# Void growth under a via in a wide plate

## Statement

A void under a via sits in a wide metal plate of thickness $h$ that carries a uniform hydrostatic tension $s_0$. No current flows. The void acts as a zero-stress boundary at the fixed radius $a$, through the full thickness of the plate. Let $k_s$ be the stress diffusivity, $B$ the modulus that links stress to added atomic volume, $t$ the time since the void opened, and $\gamma$ Euler's constant. With

$$\tau=\frac{k_s t}{a^2},\qquad L=\ln(4\tau)-2\gamma ,$$

the void volume $V$ grows for $L\gg 1$ as

$$\frac{dV}{dt}=\frac{4\pi h k_s s_0}{B}\left[\frac1L-\frac{\gamma}{L^2}+O(L^{-3})\right].\tag{1}$$

The leading rate is therefore $4\pi h k_s (s_0/B)/[\ln(4k_st/a^2)-2\gamma]$. Each tenfold increase of $t$ adds $\ln 10$ to $L$, so the growth slows logarithmically.

At every $t>0$ the rate is

$$\frac{dV}{dt}=\frac{2\pi h k_s s_0}{B}\,G(\tau),\qquad G(\tau)=\frac{4}{\pi^2}\int_0^\infty\frac{e^{-u^2\tau}\,du}{u\,[J_0^2(u)+Y_0^2(u)]}.\tag{2}$$

**Premises.** Tension counts as positive. The plate is rigidly confined, added atoms strain it equally in all directions, and transport is uniform through the thickness. The outer edge is so far away that the plate counts as infinite. The volume $V$ is what the void gains after it opens; this gain is not fed back into $a$.

## Model plate

The plate is copper, 150 nm thick, at 150 °C, with a via of diameter 50 nm, so $a=$ 25 nm. Under rigid confinement $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $B=$ 136.9 GPa, which the model assumes to hold at 150 °C as well.

Three more parameters are assumed: an initial tension $s_0=$ 200 MPa, an atomic volume $\Omega=$ 0.012 nm³ and an effective atomic diffusivity $D=$ 0.04 nm²/s. The rates below are the model's. The task is to find the growth rate 100 s after the void opens.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

1. The stress diffusivity is $k_s=DB\Omega/(k_BT)=$ 11.2 nm²/s.
2. At $t=$ 100 s this gives $\tau=$ 1.80 and $L=$ 0.819.
3. Since $L$ is positive, the long-time rate applies, and its first term suffices.
4. Hence $dV/dt=4\pi h k_s s_0/(BL)=$ 37.8 nm³/s. **(wrong)**

## Symptom

The same expression at $t=$ 30 s has $L=$ −0.385 and yields −80.6 nm³/s. The void would shrink, although the plate is under tension and draws atoms away from the void. Between the two times, at

$$t_*=\frac{e^{2\gamma}a^2}{4k_s},$$

which is 44.1 s here, $L$ vanishes and the expression diverges. The integrand of (2) is positive and falls with $t$, so the true rate is finite, positive and decreasing at every $t>0$.

## Faulty line

Line 3 is at fault. A positive $L$ means only that $t>t_*$. The first term of (1) needs $L\gg1$, because the second term has the relative size $\gamma/L$. At 100 s that ratio is 0.704. The plate has $k_st=$ 1.80 $a^2$, which is not much larger than $a^2$, and the long-time expansion has no claim there.

## Mended derivation

### Stress diffusion and void volume

The chemical potential of an atom under tension $\sigma$ is lower by $\Omega\sigma$. With $1/\Omega$ atoms per volume, the atomic flux is

$$\mathbf j=\frac{D}{k_BT}\nabla\sigma ,$$

directed towards higher tension. Let $\varepsilon$ be the atomic volume added per volume of plate. Conservation of atoms gives $\partial_t\varepsilon=-\Omega\nabla\cdot\mathbf j$, and rigid confinement gives $\sigma=s_0-B\varepsilon$. Together,

$$\partial_t\sigma=k_s\nabla^2\sigma,\qquad k_s=\frac{DB\Omega}{k_BT}.$$

The volume of the atoms that leave through the rim, of area $2\pi a h$, is the volume gained by the void:

$$\frac{dV}{dt}=2\pi a h\,\Omega j_r(a)=\frac{2\pi a h k_s}{B}\,\partial_r\sigma\big|_{r=a}=\frac{2\pi h k_s s_0}{B}\,G,\qquad G=\frac{a}{s_0}\,\partial_r\sigma\big|_{r=a}.$$

### The rate at every time

Put $r=a\rho$ and take the Laplace transform in $\tau$, with variable $p$. The stress relief $w=s_0-\sigma$ starts at zero, equals $s_0$ at $\rho=1$ and stays bounded. Its transform is

$$\tilde w=\frac{s_0}{p}\,\frac{K_0(\sqrt p\,\rho)}{K_0(\sqrt p)} .$$

Since $K_0'=-K_1$,

$$\tilde G(p)=\frac{K_1(\sqrt p)}{\sqrt p\,K_0(\sqrt p)}.\tag{3}$$

$K_0(z)$ has no zero for $|\arg z|\le\pi/2$, so $\tilde G$ has no poles on the cut plane, and the inversion contour can be folded onto the negative $p$ axis. The small circle around $p=0$ contributes nothing in the limit, because $p\,\tilde G\to0$ there. On the upper side of the cut $\sqrt p=iu$, and

$$\tilde G=-\frac1u\,\frac{J_1(u)-iY_1(u)}{J_0(u)-iY_0(u)} .$$

The Wronskian $J_1Y_0-J_0Y_1=2/(\pi u)$ gives

$$\operatorname{Im}\tilde G=-\frac{2}{\pi u^2[J_0^2(u)+Y_0^2(u)]}.$$

The inverse is $-\frac1\pi\int_0^\infty e^{-u^2\tau}\operatorname{Im}\tilde G\;2u\,du$, which is (2).

### The long-time limit

Define the running integral

$$\Phi(u)=\frac4{\pi^2}\int_0^u\frac{dv}{v\,[J_0^2(v)+Y_0^2(v)]}.$$

By the same Wronskian, the derivative of $\arctan(Y_0/J_0)$ is $2/[\pi u(J_0^2+Y_0^2)]$. Below the first zero of $Y_0$, where $Y_0<0$, this gives

$$\Phi(u)=\frac2\pi\arctan\frac{J_0(u)}{-Y_0(u)} .$$

For small $u$, $J_0\to1$ and $-Y_0\to\frac2\pi[\ln(2/u)-\gamma]$, so

$$\Phi(u)=\frac{1}{\ln(2/u)-\gamma}+O\!\left([\ln(1/u)]^{-3}\right).$$

Integrate (2) by parts and put $s=u^2\tau$:

$$G(\tau)=\int_0^\infty e^{-s}\,\Phi\!\left(\sqrt{s/\tau}\right)ds .$$

Split the range at $s=\tau^{-1/2}$ and $s=\tau^{1/2}$. The lower part is at most of order $\tau^{-1/2}$. The upper part is exponentially small in $\sqrt\tau$, since $\Phi$ grows no faster than linearly at large argument. Both vanish faster than any power of $1/L$. In the middle part $|\ln s|\le\frac12\ln\tau$, and

$$\Phi\!\left(\sqrt{s/\tau}\right)=\frac{2}{L-\ln s}+O(L^{-3})=\frac2L+\frac{2\ln s}{L^2}+\frac{O(1+\ln^2 s)}{L^3}.$$

With $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$,

$$G(\tau)=\frac2L-\frac{2\gamma}{L^2}+O(L^{-3}).$$

Multiplication by $2\pi hk_ss_0/B$ gives (1).

### The short-time limit

For large $z$, $K_1(z)/K_0(z)=1+1/(2z)+O(z^{-2})$. Equation (3) then becomes $p^{-1/2}+\frac12p^{-1}+O(p^{-3/2})$, and

$$G(\tau)=\frac{1}{\sqrt{\pi\tau}}+\frac12+O(\sqrt\tau)\qquad(\tau\ll1).$$

The early rate is positive and falls as the relieved zone spreads. This is the behaviour that the long-time expression loses.

## Size of the error

To evaluate (2), split the integral at $\delta=e^{-10}$. The part below $\delta$ is replaced by $\Phi(\delta)$, with an error of at most $\delta^2\tau\,\Phi(\delta)$. The rest is integrated numerically in $\ln u$. At 100 s this gives $G=$ 0.825 and

$$\frac{dV}{dt}=\text{12.8}\ \text{nm}^3/\text{s}.$$

**This is the correct rate for the model plate.** The wrong attempt overstates it by a factor of 2.96.

| $t$ (s) | $k_st/a^2$ | first term of (1) (nm³/s) | full rate (2) (nm³/s) | first term / full rate |
|---|---|---|---|---|
| 30 | 0.540 | −80.6 | 18.6 | −4.33 |
| 100 | 1.80 | 37.8 | 12.8 | 2.96 |
| 1000 | 18.0 | 9.92 | 7.30 | 1.36 |
| 10000 | 180 | 5.71 | 4.89 | 1.17 |

At 10000 s the first two terms of (1) together give 5.10 nm³/s, closer to the full rate than the first term alone. The volume gained by then follows from integrating (2) over time. It is 20.3 % of the column $\pi a^2h$ at the fixed radius.

The comparison of the first term of (1) with the full rate (2) is plotted against time for the model plate, with $h=$ 150 nm, $a=$ 25 nm, $s_0=$ 200 MPa and $k_s=$ 11.2 nm²/s held fixed. The first term rises steeply towards early times, whereas the full rate, evaluated at five times from 100 s to 10000 s, changes far less. The first term lies above the full rate at each of these times, and the gap narrows as $t$ grows.

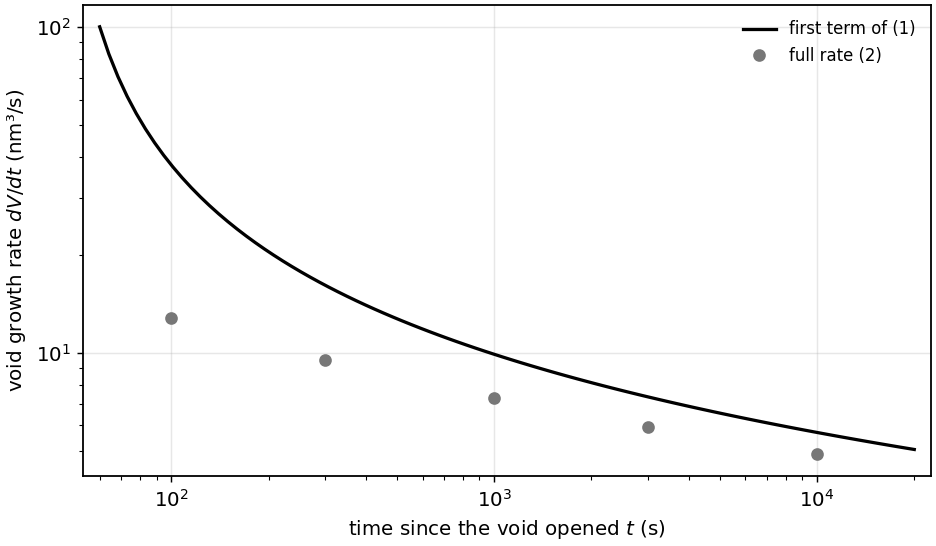

The second term of (1) shrinks to a fraction $f$ of the first when $L=\gamma/f$, that is at

$$t_f=\frac{a^2}{4k_s}\,e^{\gamma(2+1/f)} .$$

For $f=$ 10 % this is 1.42 × 10⁴ s, or $k_st=$ 255 $a^2$. The test for the leading rate is thus a large logarithm $L$, which demands far more time than $L>0$.